# Relativistic field shift: where do $R^{2\gamma}$ and the $p_{1/2}$ term come from?

I want to estimate the nuclear-size part of the isotope shift of the Kα lines of tin. With Schrödinger wave functions, a nucleus of radius $R$ shifts a level in proportion to $|\psi(0)|^2R^2$, so $p$ levels drop out. With Dirac wave functions the density at a point nucleus diverges, and I am told to multiply the $s$ density by

$$\frac{2(1+\gamma)}{\Gamma(2\gamma+1)^2}\left(\frac{2Zr}{a_0}\right)^{2\gamma-2},\qquad \gamma=\sqrt{1-(Z\alpha)^2},$$

to replace $R^2$ by $R^{2\gamma}$, and to give a $p_{1/2}$ electron the fraction $(1-\gamma)/(1+\gamma)$ of the $s$ density. How are these rules derived, and is there a second way to check them? Can I use them as they stand for the $1s$ and $2p$ electrons?

## Answer

Your two density factors hold at the ionisation threshold, which for a Coulomb field is the limit of large principal quantum number $n$. The power $R^{2\gamma}$ holds for each $s_{1/2}$ and $p_{1/2}$ level, to leading order in $R$. For the K lines you need the density coefficients at finite $n$, which the second derivation below supplies.

### Conventions

One electron moves in the static, spherical field of an infinitely heavy nucleus. Take $\hbar=m=c=1$, so that lengths are in units of $\hbar/mc$, and let the energy $E$ include the rest energy. Write $\zeta=Z\alpha$ with $0<\zeta<1$; then $Zr/a_0=\zeta r$. Let $P$ and $Q$ be $r$ times the large and small radial components. The Dirac equation is

$$P'=-\frac{\kappa}{r}P+(E+1-V)Q,\qquad Q'=\frac{\kappa}{r}Q-(E-1-V)P, \tag{1}$$

with $\kappa=-1$ for $s_{1/2}$ and $\kappa=+1$ for $p_{1/2}$. The density is $\rho=(P^2+Q^2)/4\pi r^2$, and bound states obey $\int(P^2+Q^2)\,dr=1$.

For a point nucleus $V=-\zeta/r$. Near the origin the $1/r$ terms dominate, and a power $r^\sigma$ solves (1) if $(\sigma+\kappa)P=\zeta Q$ and $(\sigma-\kappa)Q=-\zeta P$. Hence $\sigma=\pm\gamma$ and

$$(P,Q)\propto r^{\pm\gamma}(1,q_\pm),\qquad q_\pm=\frac{\kappa\pm\gamma}{\zeta}. \tag{2}$$

Point-nucleus states take the upper sign. Their strength $S$ at the origin is defined by

$$P^2+Q^2\to S\,r^{2\gamma}\qquad(r\to0). \tag{3}$$

A finite nucleus has $V=-(\zeta/R)\,v(s)$ with $s=r/R$, where $v$ is bounded and equals $1/s$ for $s\ge1$. Isotopes differ in $R$ and share the shape $v$. The level shift is $\delta E=E(R)-E(0)$. When (1) is written in the variable $s$, the terms $E\pm1$ acquire a factor $R$, so for $R\to0$ the nuclear region obeys

$$\frac{dP}{ds}=-\frac{\kappa}{s}P+\zeta vQ,\qquad \frac{dQ}{ds}=\frac{\kappa}{s}Q-\zeta vP. \tag{4}$$

These equations contain neither $R$ nor $E$. They are also unchanged by the substitution $(P,Q,\kappa)\to(-Q,P,-\kappa)$, which exchanges $s_{1/2}$ and $p_{1/2}$.

As a worked shape I use a thin charged shell, for which $v=1$ at $s<1$. Its regular interior solution for $\kappa=-1$ is

$$(P,Q)\propto\big(s\,j_0(\zeta s),\,-s\,j_1(\zeta s)\big), \tag{5}$$

where $j_0(z)=\sin z/z$ and $j_1(z)=[j_0(z)-\cos z]/z$.

### Route 1: threshold solution and boundary matching

**The density.** Set $E=1$ and $V=-\zeta/r$, and write $\theta=r\,d/dr$. Equations (1) become

$$(\theta+\kappa)P=(2r+\zeta)Q,\qquad(\theta-\kappa)Q=-\zeta P.$$

Eliminating $P$ gives $\theta^2Q+(2\zeta r-\gamma^2)Q=0$. With $x=\sqrt{8\zeta r}$ we have $\theta=(x/2)\,d/dx$, and this is Bessel's equation of order $2\gamma$. The solution that starts as $r^\gamma$ is

$$Q=C\zeta J_{2\gamma}(x),\qquad P=C\left[\kappa J_{2\gamma}(x)-\frac{x}{2}J_{2\gamma}'(x)\right]. \tag{6}$$

For $x\gg1$ the derivative term dominates:

$$P\simeq C\sqrt{\frac{x}{2\pi}}\,\sin\left(x-\gamma\pi-\frac\pi4\right).$$

The amplitude of this outer wave is independent of $\kappa$ and $\gamma$. "Equal outer normalisation" therefore means equal $C$.

For $x\ll1$ use $J_{2\gamma}\simeq(2\zeta r)^\gamma/\Gamma(2\gamma+1)$, for which $(x/2)J_{2\gamma}'\simeq\gamma J_{2\gamma}$. Then

$$(P,Q)\simeq C\,(\kappa-\gamma,\ \zeta)\,\frac{(2\zeta r)^\gamma}{\Gamma(2\gamma+1)}.$$

Since $(\kappa-\gamma)^2+\zeta^2=2(1-\kappa\gamma)$,

$$S=\frac{2(1-\kappa\gamma)\,(2\zeta)^{2\gamma}}{\Gamma(2\gamma+1)^2}\,C^2. \tag{7}$$

The Schrödinger $s$ wave is the limit $\zeta\to0$ of (6) at fixed $x$. There $Q$ vanishes and $P=-C(x/2)J_1(x)$, which starts as $-2\zeta rC$. Dividing $Sr^{2\gamma}$ by $(2\zeta rC)^2$ gives the enhancement, and dividing (7) for $\kappa=+1$ by its value for $\kappa=-1$ gives the $p_{1/2}$ fraction:

$$\boxed{\frac{\rho_s(r)}{\rho_s^{\rm nr}(0)}=\frac{2(1+\gamma)}{\Gamma(2\gamma+1)^2}\left(\frac{2Zr}{a_0}\right)^{2\gamma-2},\qquad\frac{\rho_{p_{1/2}}}{\rho_s}=\frac{1-\gamma}{1+\gamma}.} \tag{8}$$

The second ratio equals $\zeta^2/(1+\gamma)^2$, whose leading term is $(Z\alpha)^2/4$. For $\kappa=+1$ the small component supplies the share $\zeta^2/[2(1-\gamma)]=(1+\gamma)/2$ of the density at the nucleus. That component has orbital angular momentum zero, which is why a $p_{1/2}$ electron has a field shift of the same order in $R$ as an $s$ electron.

**The shift.** Let $(P_0,Q_0)$ be a point-nucleus bound state and $(P,Q)$ the corresponding state for the finite nucleus. For $r\ge R$ they obey (1) with the same potential and with energies that differ by $\delta E$, so

$$\frac{d}{dr}(P_0Q-Q_0P)=-\delta E\,(P_0P+Q_0Q).$$

Integrate from $R$ to infinity. The overlap integral on the right tends to 1 as $R\to0$, which leaves

$$\delta E=(P_0Q-Q_0P)_{r=R}.$$

Near the nucleus the point solution is $Ar^\gamma(1,q_+)$, where $S=A^2(1+q_+^2)=2(1+\kappa\gamma)A^2/\zeta^2$. The finite-nucleus solution must approach it for $r\gg R$, but may contain the second power in (2):

$$(P,Q)=A\left[r^\gamma(1,q_+)+b\,R^{2\gamma}r^{-\gamma}(1,q_-)\right].$$

Let $t$ be the value of $Q/P$ at $s=1$ for the regular solution of (4). Continuity at the surface gives $b=(q_+-t)/(t-q_-)$, a number independent of $R$. The boundary term is $A^2bR^{2\gamma}(q_--q_+)$, and $q_--q_+=-2\gamma/\zeta$. Therefore

$$\boxed{\delta E=\Lambda\,\zeta\,S\,R^{2\gamma},}\qquad\Lambda=-\frac{\gamma\,b}{1+\kappa\gamma}. \tag{9}$$

The substitution that exchanges $s_{1/2}$ and $p_{1/2}$ preserves both $P^2+Q^2$ and $P_0Q-Q_0P$. Thus $\Lambda$ is the same for the two, and their shifts are in the ratio of their densities.

For the shell, (5) gives $t=\cot\zeta-1/\zeta$. Then $b=(\gamma-\zeta\cot\zeta)/(\gamma+\zeta\cot\zeta)$ and

$$\Lambda=\frac{\gamma}{1-\gamma}\,\frac{\zeta\cot\zeta-\gamma}{\zeta\cot\zeta+\gamma}. \tag{10}$$

As $\zeta\to0$, $\Lambda\to1/6$ and $S\to4\pi|\psi(0)|^2$. This recovers the Schrödinger shift $(2\pi/3)\,\zeta\,|\psi(0)|^2R^2$.

### Route 2: normalised bound states and the Hellmann–Feynman theorem

**The density.** Keep $E<1$ in the point-nucleus problem and define

$$\lambda=\sqrt{1-E^2},\qquad y=2\lambda r,\qquad N=\zeta/\lambda,\qquad k=NE-\gamma.$$

These definitions imply $N^2-1=k(k+2\gamma)$. Substitute

$$P=\sqrt{1+E}\;y^\gamma e^{-y/2}(f+g),\qquad Q=\sqrt{1-E}\;y^\gamma e^{-y/2}(g-f)$$

into (1). After the square roots are divided out, the difference and the sum of the two equations are

$$y\frac{df}{dy}=kf+(N-\kappa)g,\qquad y\frac{dg}{dy}=(y-k-2\gamma)g-(N+\kappa)f. \tag{11}$$

Eliminating $g$ gives Kummer's equation,

$$y\frac{d^2f}{dy^2}+(2\gamma+1-y)\frac{df}{dy}+kf=0.$$

Its regular solution grows like $e^y$ unless $k$ is a non-negative integer. With $n=k+1$, and $n\ge2$ for $p_{1/2}$, the levels are

$$N_n=\sqrt{1+k(k+2\gamma)},\qquad E_n=\frac{k+\gamma}{N_n},$$

the same for both signs of $\kappa$. The function $f$ is a Laguerre polynomial, and the first of equations (11) fixes $g$:

$$f=B\,L_k^{2\gamma}(y),\qquad g=-B\,\frac{k+2\gamma}{N-\kappa}\,L_{k-1}^{2\gamma}(y),$$

with $L_{-1}^{2\gamma}=0$. The radial density is

$$P^2+Q^2=y^{2\gamma}e^{-y}\left[2(f^2+g^2)+4Efg\right].$$

The polynomials are orthogonal with weight $y^{2\gamma}e^{-y}$, and $L_k^{2\gamma}$ has squared norm $\Gamma(k+2\gamma+1)/k!$. The cross term therefore integrates to zero, and normalisation requires

$$1=\frac{B^2}{\lambda}\frac{\Gamma(k+2\gamma+1)}{k!}\left[1+\frac{k(k+2\gamma)}{(N-\kappa)^2}\right]=\frac{B^2}{\lambda}\frac{\Gamma(k+2\gamma+1)}{k!}\,\frac{2\zeta}{\lambda(N-\kappa)}.$$

At the origin,

$$f(0)=B\,\frac{\Gamma(k+2\gamma+1)}{k!\,\Gamma(2\gamma+1)},\qquad g(0)=-\frac{k\,f(0)}{N-\kappa}.$$

Using $(N-\kappa)(N+\kappa)=k(k+2\gamma)$ and $NE=k+\gamma$, we find there

$$2(f^2+g^2)+4Efg=\frac{4(E-\kappa\gamma)}{(N-\kappa)(k+2\gamma)}\,f(0)^2.$$

Inserting $B^2$ and $y=2\zeta r/N$ yields the strength of each level:

$$S_{n\kappa}=\left(\frac{2\zeta}{N_n}\right)^{2\gamma+1}\frac{(E_n-\kappa\gamma)\,\Gamma(n-1+2\gamma)}{N_n\,(n-1)!\;\Gamma(2\gamma+1)^2}. \tag{12}$$

The nonrelativistic $s$ value follows on setting $\gamma=E_n=1$ and $N_n=n$, and is $4\zeta^3/n^3$. Hence, near the origin,

$$\frac{\rho_{ns}(r)}{\rho_{ns}^{\rm nr}(0)}=w_n\,\frac{2(E_n+\gamma)}{\Gamma(2\gamma+1)^2}\left(\frac{2Zr}{a_0}\right)^{2\gamma-2},\qquad\frac{\rho_{np_{1/2}}}{\rho_{ns}}=\frac{E_n-\gamma}{E_n+\gamma}, \tag{13}$$

where

$$w_n=\frac{n^3\,\Gamma(n-1+2\gamma)}{(n-1)!\;N_n^{2\gamma+2}}.$$

As $n\to\infty$ we have $E_n\to1$, $N_n/n\to1$ and $\Gamma(n-1+2\gamma)/(n-1)!\sim n^{2\gamma-1}$. So $w_n\to1$, and (13) becomes (8). At finite $n$, the expansion $E_n\simeq1-\zeta^2/2n^2$ shows that the leading term of the $p_{1/2}$ fraction is $(1-1/n^2)(Z\alpha)^2/4$.

**The shift.** The Hellmann–Feynman theorem for the normalised finite-nucleus state gives

$$\frac{dE}{dR}=\int_0^\infty\frac{\partial V}{\partial R}\,(P^2+Q^2)\,dr,\qquad\frac{\partial V}{\partial R}=\frac{\zeta}{R^2}\,\frac{d(sv)}{ds}.$$

Outside the nucleus $sv=1$, so the integrand vanishes there. Let $u(s)$ be the regular two-component solution of (4), scaled so that $|u|^2/s^{2\gamma}\to1$ at large $s$. To join (3) outside the nucleus, the state must have $P^2+Q^2=SR^{2\gamma}|u(r/R)|^2$ at leading order. Then $dE/dR$ is proportional to $R^{2\gamma-1}$, and integration from $R=0$ gives

$$\delta E=\Lambda\,\zeta\,S\,R^{2\gamma},\qquad\Lambda=\frac1{2\gamma}\int_0^1\frac{d(sv)}{ds}\,|u|^2\,ds. \tag{14}$$

By the symmetry of (4), $|u|^2$ is the same for $s_{1/2}$ and $p_{1/2}$, and so is $\Lambda$. For other values of $\kappa$ the argument goes through with $\gamma$ replaced by $\sqrt{\kappa^2-\zeta^2}$.

For the shell, resolve (5) at $s=1$ along the two vectors in (2). The coefficient of $(1,q_+)$ is $a=[\gamma j_0(\zeta)+\cos\zeta]/2\gamma$, and $1+q_+^2=2/(1+\gamma)$. Inside the shell, therefore,

$$|u|^2=\frac{1+\gamma}{2a^2}\,s^2\left[j_0(\zeta s)^2+j_1(\zeta s)^2\right].$$

Because $z^2(j_0^2+j_1^2)$ is the derivative of $z-\sin^2z/z$, the integral in (14) gives

$$\Lambda=\frac{\gamma}{1-\gamma}\,\frac{1-j_0(\zeta)^2}{[\gamma j_0(\zeta)+\cos\zeta]^2}.$$

Finally $1-j_0(\zeta)^2=\cos^2\zeta-\gamma^2j_0(\zeta)^2$. Cancelling the common factor reproduces (10).

### The Kα lines of tin

Take a model atom of independent electrons in the unscreened field of a nucleus with $Z$ = 50, so that $\zeta$ = 0.3649 and $\gamma$ = 0.9311. Photon energies are then differences of one-electron energies: $2p_{3/2}\to1s$ for Kα₁ and $2p_{1/2}\to1s$ for Kα₂. Represent two isotopes by shells with assumed radii $R_1$ = 4.60 fm and $R_2$ = 4.65 fm.

For $n=1$, $E_1=\gamma$ and $w_1=\Gamma(2\gamma)$, so the enhancement (13) is $2(2Zr/a_0)^{2\gamma-2}/\Gamma(2\gamma+1)$. For $n=2$, $N_2=\sqrt{2+2\gamma}$ and $E_2=\sqrt{(1+\gamma)/2}$. The values are:

| Quantity | Threshold, from (8) | Finite $n$, from (13) |
|---|---|---|
| $s$ enhancement at $r=R_1$ | 2.38 | 2.18 in the K shell |
| $p_{1/2}$ to $s_{1/2}$ density ratio | 3.57 % | 2.69 % in the L shell |

The threshold formula thus overstates the $1s$ density by the factor $(1+\gamma)/\Gamma(2\gamma+1)$ = 1.09.

The nuclear charge $Z$ is varied in the figure, which shows the density near the origin from (13) divided by the threshold value from (8) at the same $r$, so that the radius cancels. For $1s$ and $2s$ this ratio tends to 1 at small $Z$ and departs from it in opposite directions as $Z$ grows, reaching 0.915 and 1.03 for tin. For $2p_{1/2}$ it is 0.778 for tin and tends to $1-1/n^2=3/4$ at small $Z$, so the threshold rule overstates this density even for light nuclei.

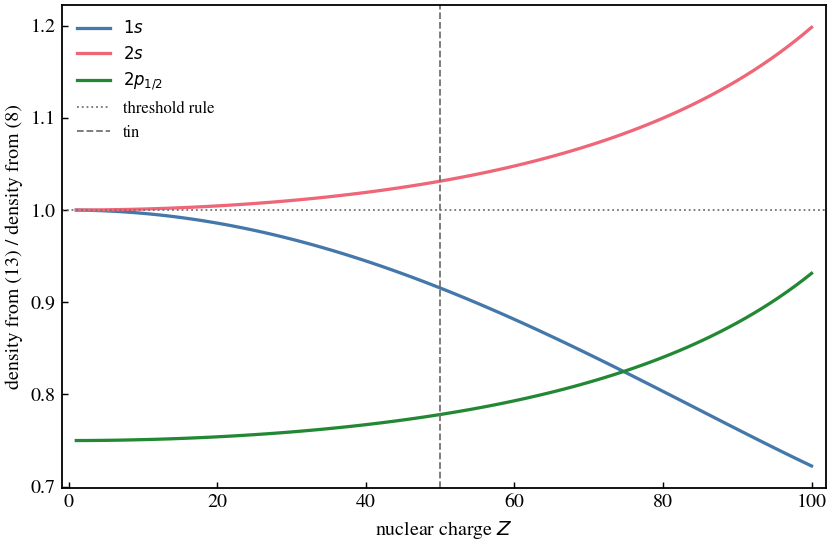

Equation (10) gives $\Lambda$ = 0.173. Inserting (12) into (9) and restoring units,

$$\delta E_{1s}=\frac{2\Lambda(Z\alpha)^2}{\Gamma(2\gamma+1)}\left(\frac{2ZR}{a_0}\right)^{2\gamma}mc^2,\qquad\eta\equiv\frac{\delta E_{2p_{1/2}}}{\delta E_{1s}}=\frac{E_2-\gamma}{(2+2\gamma)^{\gamma+1}}.$$

At $R_1$ the $1s$ level is raised by 1.94 eV and the $2p_{1/2}$ level by 7.34 meV, with $\eta$ = 0.379 %. The $2p_{3/2}$ shift scales as $R^{2\sqrt{4-\zeta^2}}$. Its exponent is 3.93, against $2\gamma$ = 1.86, so it does not enter at leading order.

Define $\Delta$ as the photon energy for radius $R_2$ minus that for $R_1$. Raising the $1s$ level lowers the photon energy, so

$$\Delta_{\alpha_1}=-\delta E_{1s}(R_1)\left[\left(\frac{R_2}{R_1}\right)^{2\gamma}-1\right],\qquad\Delta_{\alpha_2}=(1-\eta)\,\Delta_{\alpha_1}.$$

The model gives $\Delta_{\alpha_1}$ = −39.4 meV and $\Delta_{\alpha_2}-\Delta_{\alpha_1}$ = 0.149 meV. This difference is the $p_{1/2}$ contribution. The ratio $1-\eta$ of the two field shifts is independent of the radii and of the nuclear shape, because $\Lambda R^{2\gamma}$ cancels.

### What each route assumes

**Both routes** use the one-electron Dirac equation with an infinitely heavy nucleus, $0<Z\alpha<1$, and a nuclear charge distribution of fixed shape. They give the leading term of the shift as $R\to0$ for a fixed charge and level. Both require the finite-nucleus state to tend to the $r^\gamma$ point solution, which means $t\ne q_-$, or equivalently $a\ne0$. The shell satisfies this because $\zeta\cot\zeta+\gamma>0$.

**Route 1** obtains the density factors from a region in which the potential is $-\zeta/r$ and the binding energy can be dropped, that is, $1-E\ll\zeta/r$. This region has to reach $x\gg1$, which requires $1-E\ll\zeta^2$. The $1s$ level has $1-E=\zeta^2/(1+\gamma)$ and does not meet that condition. The potential farther out is left unspecified and may be screened; it enters through $C$, which this route does not calculate. Equal $C$ is thus a premise of (8). The matching step that leads to (9) needs no threshold condition and applies to a bound state of given $S$.

**Route 2** assumes a pure Coulomb potential everywhere outside the nucleus, and a bound state that varies differentiably with $R$. In return it fixes the normalisation for each $n$, including the K and L shells. Comparing (12) at large $n$ with (7) gives $C^2=\zeta/n^3$ for both signs of $\kappa$. For highly excited Coulomb levels of the same $n$, the equal outer normalisation that Route 1 assumes is therefore derived here.